# Kerker's quartic exponent: matching, cusp and Fourier tail

## Conventions and statement

**The input.** Hartree atomic units are used, with lengths in bohr and energies in hartree, and a prime means $d/dr$. The all-electron state $u(r)$, which is $r$ times the radial wave function, is a real bound solution of

$$-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+U(r)\right]u=Eu,\qquad \int_0^\infty u^2\,dr=1. \tag{1}$$

The core radius $r_c$ lies beyond the last node of $u$, and the sign is chosen so that $u>0$ for $r\ge r_c$. The weight inside the core is $Q=\int_0^{r_c}u^2dr$, with $0<Q<1$. For $r\ge r_c$ the function $rU$ is taken to have four continuous derivatives, each absolutely integrable and vanishing at infinity.

**What is sought.** We want a bounded, continuous potential $V$, equal to $U$ for $r\ge r_c$, with a nodeless normalised state $\varphi$ of the same $l$ and $E$. Inside the core the Kerker form is

$$\varphi=r^{l+1}e^{p(r)},\qquad p=ar^4+br^3+cr^2+d. \tag{2}$$

Since $V$ replaces the whole of $U$, it is the screened pseudopotential of channel $l$. Its Fourier transform, as a local spherical function, is

$$\tilde V(q)=\int V e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\frac{4\pi}{q}\int_0^\infty rV\sin qr\,dr. \tag{3}$$

Here $q>0$, and a factor $e^{-\epsilon r}$ with $\epsilon\to0^+$ is understood. A jump at the core radius is written $\Delta g=g(r_c^+)-g(r_c^-)$, and we set $J=\Delta V'$, $K=\Delta V''$ and $L=\Delta(rV)''=2\Delta V'+r_cK$.

**The result.** With all quantities taken at $r_c$, the matching conditions are

$$p=\ln\frac{u}{r_c^{\,l+1}},\qquad p'=\frac{u'}{u}-\frac{l+1}{r_c},\qquad p''=2(U-E)-\frac{2(l+1)}{r_c}p'-p'^2. \tag{4}$$

Put $P_0=p(r_c)$, $P_1=r_cp'(r_c)$, $P_2=r_c^2p''(r_c)$ and $t=d-P_0$. Then

$$ar_c^4=\tfrac12P_2-2P_1-3t,\qquad br_c^3=5P_1-P_2+8t,\qquad cr_c^2=\tfrac12P_2-3P_1-6t, \tag{5}$$

and $t$ is the single real root of the norm equation

$$\int_0^{r_c}r^{2l+2}e^{2p}\,dr=Q. \tag{6}$$

The potential inside the core is

$$V=E+(2l+3)c+3(l+2)b\,r+2(2l+5)a\,r^2+\tfrac12r^2\left(4ar^2+3br+2c\right)^2, \tag{7}$$

and for $q\to\infty$

$$\tilde V(q)=-\frac{4\pi r_cJ\sin qr_c}{q^3}-\frac{24\pi(l+2)b}{q^4}-\frac{4\pi L\cos qr_c}{q^4}+O(q^{-5}). \tag{8}$$

The non-oscillating term of (8) comes from the cusp at the nucleus, the term linear in $r$ in (7). The oscillating terms come from $r_c$. If $J\neq0$, the first of them decays more slowly than the cusp term.

## First derivation: inverting the radial equation

**Why the prefactor is $r^{l+1}$.** A nodeless function can be divided out of the radial equation, which then gives the potential. From (2), $\varphi'/\varphi=(l+1)/r+p'$, and therefore

$$\frac{\varphi''}{\varphi}=\left(\frac{\varphi'}{\varphi}\right)'+\left(\frac{\varphi'}{\varphi}\right)^2=\frac{l(l+1)}{r^2}+\frac{2(l+1)}{r}p'+p''+p'^2.$$

The first term cancels the centrifugal term of (1), written for $\varphi$ and $V$. What remains is

$$V=E+\frac{l+1}{r}p'+\tfrac12\left(p''+p'^2\right). \tag{9}$$

No polynomial form has been used. Equation (9) thus holds outside the core too, with $U$ for $V$ and $p_u=\ln(u/r^{l+1})$ for $p$.

**At (2): the missing linear term.** A term $kr$ in $p$ would put $(l+1)k/r$ into (9), and no other term could cancel it. A bounded $V$ requires $k=0$, which leaves the quartic four coefficients.

**At (4): where the three conditions come from.** We require $\varphi=u$ for $r\ge r_c$. A step in $\varphi$ or $\varphi'$ would put a delta function or its derivative into $\varphi''$, and a bounded potential cannot balance either. So $p$ and $p'$ equal $p_u$ and $p_u'$ at $r_c$, which gives the first two conditions.

With these in place, (9) gives $\Delta V=\tfrac12\Delta p''$. The third condition is therefore the demand that $V$ be continuous. Solving (9) for $p''$ with $V=U(r_c)$ gives its stated form.

**At (5): why one equation is left.** Let $x=r/r_c$, $\xi_4=ar_c^4$, $\xi_3=br_c^3$ and $\xi_2=cr_c^2$. The matching conditions are linear in the coefficients:

$$\xi_4+\xi_3+\xi_2=-t,\qquad 4\xi_4+3\xi_3+2\xi_2=P_1,\qquad 12\xi_4+6\xi_3+2\xi_2=P_2.$$

Subtracting twice the first from each of the others gives $2\xi_4+\xi_3=P_1+2t$ and $10\xi_4+4\xi_3=P_2+2t$. Eliminating $\xi_3$ gives $2\xi_4=P_2-4P_1-6t$, and back-substitution gives the rest of (5). Since $\varphi$ and $u$ agree outside the core and both are normalised, their weights inside agree. This is (6), an equation for the one unknown $t$.

**At (6): why there is a root, and no second one.** By (5) and $d=P_0+t$,

$$\frac{\partial p}{\partial t}=1-6x^2+8x^3-3x^4=(1-x)^3(1+3x),$$

which is positive for $0\le x<1$. The left side of (6) is thus continuous and strictly increasing in $t$. It tends to zero as $t\to-\infty$, by dominated convergence, and to infinity as $t\to+\infty$, by monotone convergence. It takes the value $Q$ once.

**At (6): what the norm controls.** Let $\varphi$ be the regular solution at a variable energy in the fixed potential $V$, and let a dot mean $\partial/\partial E$. Differentiating the radial equation gives $(\varphi\dot\varphi'-\varphi'\dot\varphi)'=-2\varphi^2$. Integration from the origin yields

$$\frac{\partial}{\partial E}\frac{\varphi'}{\varphi}\bigg|_{r_c}=-\frac{2}{\varphi(r_c)^2}\int_0^{r_c}\varphi^2\,dr.$$

The same identity holds for $u$. By (4) and (6), the two logarithmic derivatives agree at the reference energy, and so do their first energy derivatives.

**At (7): collecting the powers.** Insert $p'=r(4ar^2+3br+2c)$ and $p''=12ar^2+6br+2c$ into (9). The terms linear in the coefficients are

$$[2(l+1)+1]\,c+[3(l+1)+3]\,br+[4(l+1)+6]\,ar^2,$$

and $\tfrac12p'^2$ is the last term of (7). That term starts at $r^2$, so

$$V(0)=E+(2l+3)c,\qquad V'(0)=3(l+2)b.$$

**Why a linear term is a cusp.** Along a Cartesian axis $z$ through the nucleus, $V=V(0)+V'(0)|z|+O(z^2)$. The slope changes from $-V'(0)$ to $V'(0)$ at $z=0$. The four conditions have already fixed all four coefficients, so $b$ cannot be set to zero at will for a given $r_c$.

**The second corner.** Differentiate (9) on both sides of $r_c$. Since $p$, $p'$ and $p''$ are continuous there, the jump in slope comes from the third derivative:

$$J=\tfrac12\Delta p'''=\tfrac12p_u'''(r_c)-12ar_c-3b. \tag{10}$$

None of the four conditions requires this to vanish.

**At (8): the tail by parts.** Put $f=rV$. On an interval where $f$ is smooth, four integrations by parts give

$$\int f\sin qr\,dr=\left[-\frac{f\cos qr}{q}+\frac{f'\sin qr}{q^2}+\frac{f''\cos qr}{q^3}-\frac{f'''\sin qr}{q^4}\right]+\frac1{q^4}\int f''''\sin qr\,dr.$$

Apply this to $(0,r_c)$ and $(r_c,\infty)$. The damping factor removes the terms at infinity, and the last integral is bounded because $f''''$ is absolutely integrable. Hence

$$\int_0^\infty f\sin qr\,dr=\frac{f(0)+\Delta f\cos qr_c}{q}-\frac{\Delta f'\sin qr_c}{q^2}-\frac{f''(0)+\Delta f''\cos qr_c}{q^3}+O(q^{-4}).$$

Boundedness of $V$ gives $f(0)=0$, and continuity gives $\Delta f=0$. These two premises remove the $q^{-2}$ terms from $\tilde V$. The other values are

$$f''(0)=6(l+2)b,\qquad \Delta f'=r_cJ,\qquad \Delta f''=L.$$

Multiplication by $4\pi/q$ gives (8).

## Second derivation: a stationary energy and its sources

**The starting point.** This route asks which potential makes $\varphi$ a stationary point of the Rayleigh–Ritz functional

$$F[\varphi]=\int_0^\infty\left\{\tfrac12\varphi'^2+\left[\frac{l(l+1)}{2r^2}+V-E\right]\varphi^2\right\}dr.$$

Write $\varphi=r^{l+1}e^p$ on the whole half-line and put $\rho=\varphi^2$. Finite kinetic energy makes $\varphi$ continuous, and with it $p$. Inside the core let $p$ be a general quartic, with a linear term allowed for now. Outside it is an unknown smooth function.

**Where the centrifugal term goes.** Since $\rho'/\rho=2(l+1)/r+2p'$,

$$\varphi'^2+\frac{l(l+1)}{r^2}\varphi^2=\rho\,p'^2+\left[\frac{(l+1)\rho}{r}\right]'.$$

The quantity $\rho/r$ vanishes at both ends, so the total derivative drops out:

$$F=\int_0^\infty\rho\left[\tfrac12p'^2+V-E\right]dr. \tag{11}$$

**Stationarity as a balance.** Change $p$ by a small multiple of a continuous, piecewise smooth function $\eta$ that vanishes at large $r$. The relative change in $\rho$ is twice the change in $p$, so stationarity means

$$\int_0^\infty\rho\left\{p'\eta'+\eta\left[p'^2+2(V-E)\right]\right\}dr=0. \tag{12}$$

Take $\eta=1$ up to a radius $r$, falling linearly to zero over a short interval beyond it. As that interval shrinks, the first term tends to $-\rho(r)p'(r)$, and

$$\rho(r)\,p'(r)=\int_0^r\rho\left[p'^2+2(V-E)\right]dr_1. \tag{13}$$

**Two conditions that come with (13).** The right side is continuous in $r$, so $p'$ is continuous at $r_c$. Near the origin $\rho$ is of order $r^{2l+2}$, and for bounded $V$ the right side is of order $r^{2l+3}$. Hence $p'=O(r)$. The quartic has no linear term and takes the form (2).

**At (7): the origin of $2l+3$ and $l+2$.** Write $V=V(0)+V'(0)r+\dots$ and divide (13) by $e^{2d}$. The two lowest orders are

$$2c\,r^{2l+3}+3b\,r^{2l+4}=\frac{2[V(0)-E]}{2l+3}\,r^{2l+3}+\frac{V'(0)}{l+2}\,r^{2l+4}.$$

Thus $V(0)=E+(2l+3)c$ and $V'(0)=3(l+2)b$. The two factors come from integrating $1$ and $r$ against the weight $r^{2l+2}$.

For the whole potential, use $(r^n\rho)'=\rho\,[(n+2l+2)r^{n-1}+2r^np']$ on each of the three terms of $\rho p'$:

$$\frac{(\rho p')'}{\rho}=2(2l+3)c+6(l+2)br+4(2l+5)ar^2+2p'^2.$$

By (13) this equals $p'^2+2(V-E)$. Solving for $V$ gives (7).

**Outside the core: proportionality.** For $r>r_c$, both $\varphi$ and $u$ make the same functional stationary, so they obey the same Euler–Lagrange equation and their Wronskian is constant. The Wronskian is also integrable, because both functions and their slopes are square integrable. The constant is therefore zero, and $\varphi=\kappa u$ there with some $\kappa>0$.

**At (6): the norm as a response.** Add a small constant $\lambda$ to both $U$ and $V$ inside the core. By the Hellmann–Feynman theorem for a nondegenerate level, $dE/d\lambda$ at $\lambda=0$ is the weight of the normalised state inside the core. We demand that the two levels respond alike, and this is (6). The weights outside are then equal too, so $\kappa^2(1-Q)=1-Q$ and $\kappa=1$.

**At (4): matching as a consequence.** With $\kappa=1$, continuity of $p$ and $p'$ gives the first two conditions. The derivative of (13) just inside $r_c$ reads

$$p''+\frac{2(l+1)}{r_c}p'+2p'^2=p'^2+2(V-E).$$

Setting $V=U(r_c)$, as continuity of the potential demands, gives the third.

**At (5): building the quartic from the outside in.** With $y=1-r/r_c$, a quartic that satisfies (4) is its Taylor polynomial about $r_c$:

$$p=P_0-P_1y+\tfrac12P_2y^2+\alpha y^3+\beta y^4.$$

At the nucleus, $y=1$, the slope vanishes and the value is $P_0+t$. These two facts give $3\alpha+4\beta=P_1-P_2$ and $\alpha+\beta=t+P_1-\tfrac12P_2$, so

$$\alpha=4t+3P_1-P_2,\qquad \beta=\tfrac12P_2-2P_1-3t.$$

Expanding in $r/r_c$ gives $ar_c^4=\beta$, $br_c^3=-\alpha-4\beta$ and $cr_c^2=\tfrac12P_2+3\alpha+6\beta$, which is (5). The density depends on $t$ through the factor $\exp[2ty^3(4-3y)]$, and $y^3(4-3y)>0$ for $0<y\le1$. The core weight therefore rises strictly from zero to infinity with $t$, and (6) has one root.

**No lower level in this channel.** For a trial function $g\varphi$, with $g$ of the same class as $\eta$, the steps that led to (11) give

$$F[g\varphi]=\int_0^\infty\rho\left[\tfrac12(g'+gp')^2+(V-E)g^2\right]dr=\tfrac12\int_0^\infty\rho\,g'^2\,dr\ge0.$$

The terms dropped in the second step are half of (12) with $\eta=g^2$. Such trial functions approximate any state of finite kinetic energy, so $E$ is the lowest level of $V$ with angular momentum $l$.

**At (8): the tail from point and shell sources.** Treat $V$ as a distribution in three dimensions. The transform of $\nabla^2\nabla^2V$ is $q^4\tilde V$, so the tail is set by the singular parts of $\nabla^2\nabla^2V$. Since $V$ is continuous and its slope jumps by $J$,

$$\nabla^2V=G+J\,\delta(r-r_c),\qquad G=V''+\frac{2}{r}V'\quad(r\ne r_c).$$

Near the nucleus $G$ behaves as $(2/r)V'(0)$, and at $r_c$ it jumps by $\Delta G=L/r_c$. Using $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$,

$$\nabla^2G=-8\pi V'(0)\,\delta^3(\mathbf r)+\Delta G\;\nabla\!\cdot\!\left[\hat{\mathbf r}\,\delta(r-r_c)\right]+\Delta G'\,\delta(r-r_c)+\frac{(rV)''''}{r}.$$

The point source transforms to a constant. The shell $\delta(r-r_c)$ transforms to $4\pi r_c\sin(qr_c)/q$. The double layer, which is the divergence term, transforms to

$$-4\pi r_c^2\,\frac{d}{dr}\frac{\sin qr}{qr}\bigg|_{r_c}=-4\pi r_c\cos qr_c+\frac{4\pi\sin qr_c}{q}.$$

The last term of $\nabla^2G$ is an ordinary function, whose transform is $O(1/q)$ by (3). The shell in $\nabla^2V$ acquires a factor $-q^2$ from the second Laplacian. Altogether,

$$q^4\tilde V=-4\pi r_cJ\,q\sin qr_c-8\pi V'(0)-4\pi L\cos qr_c+O(1/q).$$

With $V'(0)=3(l+2)b$ this is (8). The cusp term does not oscillate because its source sits at the origin.

## What each route assumes

**Shared premises.** Both routes treat one channel at one reference energy, for the nonrelativistic equation (1) with a local spherical potential. Both need $r_c$ beyond the last node, so that $\varphi$, which equals $u$ outside the core, is nodeless. Both take the exponent to be a quartic and $V$ to be bounded and continuous. The conditions on the four derivatives of $rU$ serve to bound the remainder of (8), which is an expansion at fixed $r_c$.

**The first route.** It assumes that the radial equation holds point by point on each side of $r_c$, and it imposes $\varphi=u$ outside the core. The norm equation then follows from normalisation, and the agreement of the energy derivatives of the logarithmic derivatives is a consequence. Its tail rests on one-dimensional integration by parts.

**The second route.** It assumes a positive state of finite kinetic energy that makes $F$ stationary, and equal first-order response of the two levels to a constant shift inside the core. Continuity of the slope and the equality $\varphi=u$ outside are consequences, as is the absence of a lower level in the channel. Its tail rests on the calculus of distributions in three dimensions.

## A model of the nitrogen valence $p$ channel

**The model.** The nitrogen valence $p$ channel of a GaN calculation is represented by one electron in the lowest $p$ state of $U=-Z/r$, with an assumed effective charge $Z$ = 4 and an assumed core radius $r_c$ = 1.2 bohr. All numbers below belong to this model. Here

$$l=1,\qquad E=-\frac{Z^2}{8},\qquad u=Nr^2e^{-Zr/2},\qquad N^2=\frac{Z^5}{24}.$$

With $s=Zr_c/2$, the conditions (4) give $P_0=\ln N-s$, $P_1=-s$ and $P_2=0$. Equation (5) becomes

$$ar_c^4=2s-3t,\qquad br_c^3=8t-5s,\qquad cr_c^2=3s-6t.$$

**Neither corner vanishes in this model.** Subtracting $p_u=\ln N-sx$ from the quartic gives

$$p-p_u=(1-x)^3\left[(t-s)(1+3x)+sx\right].$$

Equal core weights require this difference to change sign in $0<x<1$. The bracket is linear in $x$, with end values $t-s$ and $4t-3s$. If the first were positive the second would be too, so $t-s<0<4t-3s$. The root therefore lies in $\tfrac34s<t<s$. It follows that $br_c^3>s>0$, and (10) gives $J=3(4t-3s)/r_c^3>0$. Both statements hold for any positive $Z$ and $r_c$.

**The numbers.** Solving (6) in that interval gives the following values.

| Quantity | Value | Unit |
|---|---|---|
| $E$ | −2 | hartree |
| $Q$ | 0.5237 | |
| $t$ | 1.944 | |
| $a$ | −0.4972 | bohr$^{-4}$ |
| $b$ | 2.054 | bohr$^{-3}$ |
| $c$ | −3.099 | bohr$^{-2}$ |
| $d$ | 1.420 | |
| $V(0)=E+5c$ | −17.5 | hartree |
| $V'(0)=9b$ | 18.5 | hartree/bohr |
| $J$ | 0.998 | hartree/bohr |
| $K$ | 5.30 | hartree/bohr$^2$ |

The kinetic part of (11) is 1.968 hartree and $\int\rho V\,dr$ is -3.968 hartree. Their sum is $E$, so $F=0$.

**Which term leads the tail.** The cusp coefficient $24\pi(l+2)b$ is 464.6 hartree/bohr. The amplitude of the $q^{-3}$ term in (8) exceeds the cusp term for $q>6(l+2)b/(r_cJ)$, which is 30.9 bohr$^{-1}$. With the Coulomb exterior integrated in closed form, (3) becomes

$$\tilde V=\frac{4\pi}{q}\left[\int_0^{r_c}rV\sin qr\,dr-\frac{Z\cos qr_c}{q}\right].$$

The table compares this integral with the three terms of (8), both multiplied by $q^4$ and given in hartree/bohr.

| $qr_c/\pi$ | $q$ (bohr$^{-1}$) | From the integral | From (8) |
|---|---|---|---|
| 40 | 104.7 | -570.8 | -569.6 |
| 40.5 | 106.0 | -2060.7 | -2059.9 |
| 41 | 107.3 | -360.5 | -359.6 |
| 41.5 | 108.6 | 1168.9 | 1170.0 |

In the first and third rows the sine vanishes and the cosines are opposite, so their mean isolates the cusp term. The mean of the two integrals is -465.6 hartree/bohr, within one percent of $-24\pi(l+2)b$. In the fourth row the corner at $r_c$ outweighs the cusp, and the transform is positive although the cusp term is negative.

The integral and the three terms of (8), both multiplied by $q^4$ and plotted against $q$ for $Z$ = 4 and $r_c$ = 1.2 bohr, differ at small $q$ and merge as $q$ grows. They oscillate about the cusp term, -464.6 hartree/bohr, with an amplitude that at large $q$ rises linearly because of the corner at $r_c$. Beyond the marked value $q$ = 30.9 bohr$^{-1}$ the swings are wide enough to make the transform positive once in every period.

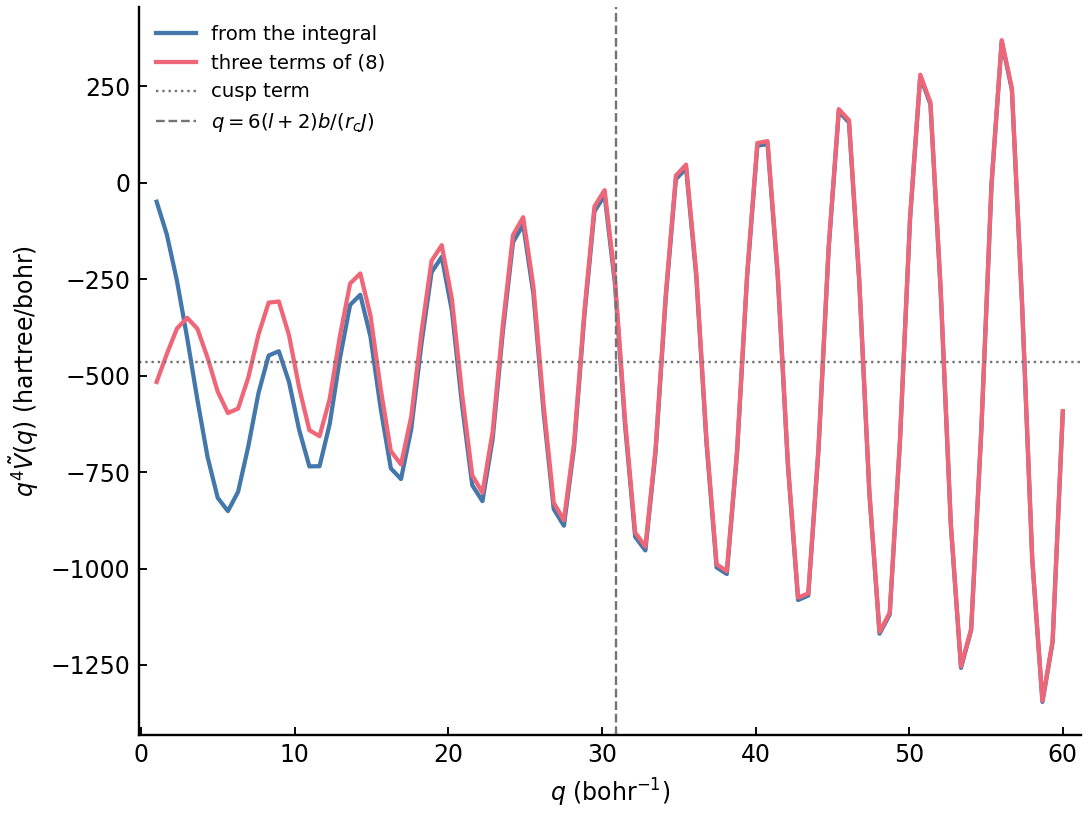

